\section*{The dilute-gas assumption in the series-resistance growth law}

\subsection*{1. The law and the assumption}

Silicon grows from SiH$_2$Cl$_2$ in H$_2$. Conventions:
\begin{itemize}
\item $J$: precursor molecules reaching the surface per area and time, positive towards the surface.
\item $C_g$, $C_s$: precursor number densities at the outer edge of the gas film and at the surface.
\item $N$: atoms per volume of the solid; $G$: growth rate (thickness per time).
\item $h$: mass-transfer coefficient; $k_s$: first-order surface rate constant. Both are velocities.
\end{itemize}
Each consumed molecule adds one Si atom, so $G=J/N$. In steady state the gas film delivers what the surface consumes:
\begin{equation}
J=h\,(C_g-C_s)=k_sC_s .
\end{equation}
Hence $C_s=hC_g/(h+k_s)$, and
\begin{equation}
G_0=\frac{C_g}{N}\,\frac{1}{1/h+1/k_s}.
\end{equation}
Limits: $G_0\to k_sC_g/N$ for $k_s\ll h$, and $G_0\to hC_g/N$ for $k_s\gg h$.

The assumption examined here is that $h$ is a constant, independent of how much precursor and product the film contains. It enters in the first equality of the balance, where the flux is set proportional to $C_g-C_s$. Below, this proportionality is derived for a dilute gas, and the next order in the precursor mole fraction is then kept.

\subsection*{2. Transport without the dilute limit}

Premises kept throughout:
\begin{itemize}
\item a stagnant film of fixed thickness $\delta$, with $z=0$ at the surface and $z=\delta$ at the outer edge;
\item an ideal gas at uniform temperature $T$ and pressure $P$, with total number density $C=P/(k_BT)$;
\item no thermal diffusion and no reaction inside the film;
\item a surface treated as at rest, with the irreversible overall reaction SiH$_2$Cl$_2\to$ Si + 2\,HCl, first order in the precursor;
\item no HCl at the outer edge.
\end{itemize}
Number the species 1 = SiH$_2$Cl$_2$, 2 = HCl, 3 = H$_2$, with mole fractions $x_i$ and fluxes $J_i$ towards the surface. Stoichiometry fixes
\begin{equation}
J_1=J,\qquad J_2=-2J,\qquad J_3=0 .
\end{equation}
The total flux is $-J$: counted in molecules, the net flow is away from the surface, while the precursor moves towards it.

The Stefan--Maxwell equations, with constant binary diffusivities $D_{ij}$ and fluxes counted towards the surface, read
\begin{equation}
C\,\frac{dx_i}{dz}=\sum_{j\ne i}\frac{x_jJ_i-x_iJ_j}{D_{ij}} .
\end{equation}
Define
\begin{equation}
h=\frac{D_{13}}{\delta},\quad a=\frac{D_{13}}{D_{12}},\quad b=\frac{D_{13}}{D_{23}},\quad \zeta=\frac{z}{\delta},\quad j=\frac{J}{hC}.
\end{equation}
Insert the fluxes and $x_3=1-x_1-x_2$:
\begin{align}
\frac{dx_1}{d\zeta}&=j\,\bigl[1+(2a-1)x_1+(a-1)x_2\bigr],\\
\frac{dx_2}{d\zeta}&=j\,\bigl[-2b+2(b-a)x_1+(2b-a)x_2\bigr].
\end{align}
The boundary conditions are $x_1(1)=x_g$, $x_2(1)=0$ and $x_1(0)=x_s$. Here $x_g=C_g/C$ and $x_s=C_s/C$.

\textbf{Dilute limit.} Drop $x_1$ and $x_2$ inside the brackets. The first equation then integrates to $j=x_g-x_s$, which is $J=h(C_g-C_s)$. The constant $h$ therefore rests on replacing the first bracket by 1.

\subsection*{3. First correction}

Let $s=k_s/h$. At fixed $s$, $a$ and $b$, the quantities $x_1$, $x_2$ and $j$ are all of order $x_g$. To obtain the first correction, the leading-order profiles suffice inside the first bracket:
\begin{equation}
x_1=x_s+(x_g-x_s)\zeta,\qquad x_2=2b\,(x_g-x_s)(1-\zeta).
\end{equation}
Integrate the equation for $x_1$ from $\zeta=0$ to $\zeta=1$:
\begin{equation}
x_g-x_s=j\,(1+E),
\end{equation}
\begin{equation}
E=\frac{2a-1}{2}(x_g+x_s)+(a-1)\,b\,(x_g-x_s).
\end{equation}
Regrouping shows two causes:
\begin{equation}
E=\frac{x_g+x_s}{2}+(a-1)\bigl[(x_g+x_s)+b\,(x_g-x_s)\bigr].
\end{equation}
The first term remains when all diffusivities are equal; it comes from the net flow of molecules away from the surface. The second comes from the difference between $D_{12}$ and $D_{13}$. For $a>1$ it adds resistance, because the precursor diffuses less readily against HCl than against H$_2$.

The surface condition is $J=k_sCx_s$, or $x_s=j/s$. Therefore $x_g=j\,(1+E+1/s)$, and
\begin{equation}
G=\frac{C_g}{N}\,\frac{1}{(1+E)/h+1/k_s}.
\end{equation}
To this order the series form survives, with the transport resistance multiplied by $1+E$. Within $E$ the leading-order value $x_s=x_g/(1+s)$ is sufficient. Expanding in $x_g$ gives $G=G_0(1-\varepsilon)$ with
\begin{equation}
\varepsilon=\frac{s}{1+s}E
=\frac{x_g\,s}{(1+s)^2}\Bigl[(2a-1)\Bigl(1+\frac{s}{2}\Bigr)+(a-1)\,b\,s\Bigr].
\end{equation}

\textbf{Limits.} For $s\to0$, $\varepsilon\to0$: transport carries no weight in the total resistance. For $s\to\infty$,
\begin{equation}
\varepsilon_\infty=x_g\Bigl[a-\frac12+(a-1)\,b\Bigr].
\end{equation}
Between the limits,
\begin{equation}
\frac{d\varepsilon}{ds}=x_g\,\frac{(2a-1)+2(a-1)\,b\,s}{(1+s)^3},
\end{equation}
which is positive for $a\ge1$. The correction then grows steadily from reaction control to transport control.

This growth of the first-order correction with $s$ is plotted at fixed $x_g=$ 0.02, for assumed diffusivity ratios $a=$ 5 and $b=$ 0.667 and for equal diffusivities, $a=b=1$. Both curves rise from near zero and level off at large $s$. The curve for unequal diffusivities lies well above the other throughout and approaches the marked limit $\varepsilon_\infty$.

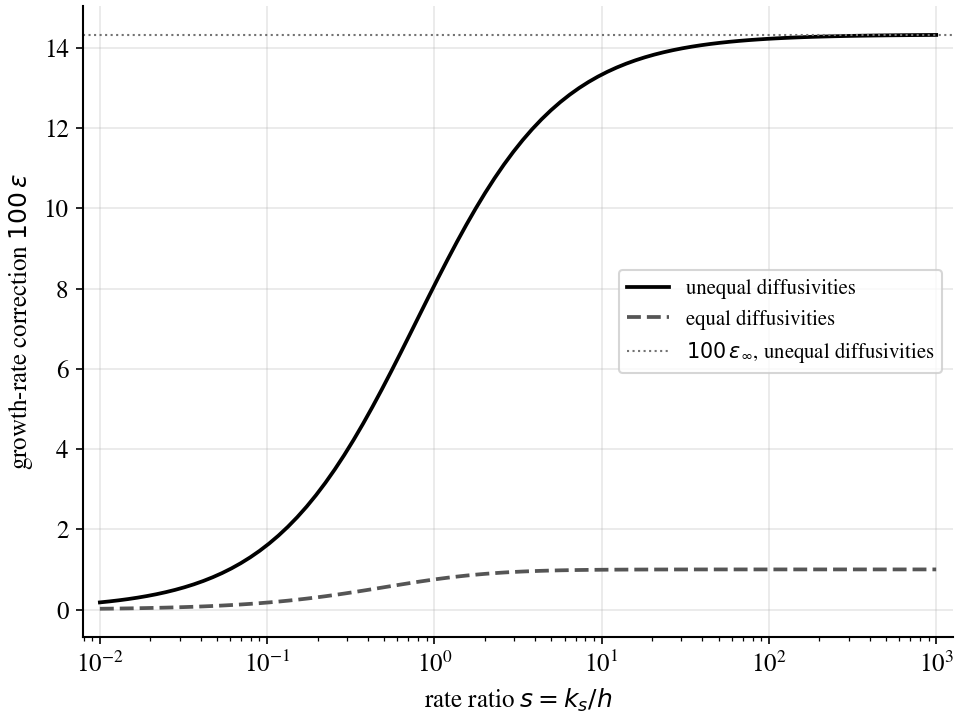

\textbf{Check with equal diffusivities.} For $a=b=1$ the equation for $x_1$ separates and integrates without expansion:
\begin{equation}
j=\ln\frac{1+x_g}{1+x_s}.
\end{equation}
Its expansion to second order is $(x_g-x_s)\,[1-(x_g+x_s)/2]$, in agreement with $E=(x_g+x_s)/2$.

\subsection*{4. Size at the stated conditions}

Given: $T=$ 1200 K, $P=$ 80 Torr, and an SiH$_2$Cl$_2$ mole fraction $x_g=$ 0.02 at the film edge. The remaining inputs are assumed parameters of a model reactor:
\begin{itemize}
\item assumed diffusivities at this temperature and pressure: $D_{13}=$ 40 cm$^2$/s, $D_{12}=$ 8 cm$^2$/s, $D_{23}=$ 60 cm$^2$/s;
\item assumed film thickness $\delta=$ 1 cm;
\item assumed surface rate constant $k_s=$ 5 cm/s;
\item assumed atom density of the solid $N=$ 50 nm$^{-3}$.
\end{itemize}
These give $h=$ 40 cm/s, $s=$ 0.125, $a=$ 5 and $b=$ 0.667. The precursor concentration at the edge is $C_g/N_A=$ 0.0214 mol/m$^3$.

The uncorrected law gives $G_0=$ 11.44 nm/s. The transport resistance rises by the fraction $E=$ 0.176. Since transport supplies the fraction $s/(1+s)=$ 0.111 of the uncorrected total resistance, the growth rate falls by
\begin{equation}
\varepsilon=\frac{s}{1+s}E ,
\end{equation}
which is 1.95 percent. The corrected rate is 11.22 nm/s.

With all diffusivities set equal to $D_{13}$, the correction would be 0.210 percent. In this model the net flow of molecules away from the surface thus accounts for less than one fifth of the correction; the rest comes from the low precursor--HCl diffusivity.

\textbf{Check against the full film equations.} For a given $j$ the two film equations are linear in $x_1$ and $x_2$, so a matrix exponential carries the edge values to the surface without expansion in $x_g$. Compare the resulting $x_1(0)$ with the value $j/s$ required by the surface reaction. At the first-order corrected flux, $x_1(0)$ is larger than $j/s$. At a flux 0.100 percent higher, it is smaller. By continuity, a solution of the full equations lies between these two fluxes.

\subsection*{5. Dependence on the regime}

Keep $x_g$, $a$ and $b$, and vary $s=k_s/h$. The first-order corrections are:

\begin{center}
\begin{tabular}{lcc}
$s$ & $100\,\varepsilon$, model diffusivities & $100\,\varepsilon$, equal diffusivities\\
\hline
0.125 & 1.95 & 0.210\\
1 & 8.08 & 0.750\\
$\to\infty$ & 14.3 & 1
\end{tabular}
\end{center}

\textbf{Mole fraction.} At fixed $s$, $\varepsilon$ is proportional to $x_g$. For the model's $s$, the first-order correction reaches one percent at $x_g=$ 0.0102. In the transport limit it does so at $x_g=$ 0.00140.

\textbf{Pressure.} Take $D_{ij}\propto1/P$ at fixed temperature, as in the kinetic theory of dilute gases. Then $a$ and $b$ stay fixed, while $h\propto1/P$ and $s\propto P$ at fixed $\delta$ and $k_s$. Lowering $P$ to 40 Torr at the same $x_g$ reduces the correction to 1.05 percent.

\textbf{Apparent reaction order.} Write $\varepsilon=cx_g$, with $c$ constant at fixed $s$, $a$ and $b$. At fixed $T$ and $P$, $G\propto x_g(1-cx_g)$, so
\begin{equation}
\frac{d\ln G}{d\ln x_g}=1-\frac{\varepsilon}{1-\varepsilon}=1-\varepsilon+O(\varepsilon^2).
\end{equation}
For the model conditions, $1-\varepsilon=$ 0.980. An apparent order below one therefore arises here from transport alone, although the surface reaction was taken as strictly first order.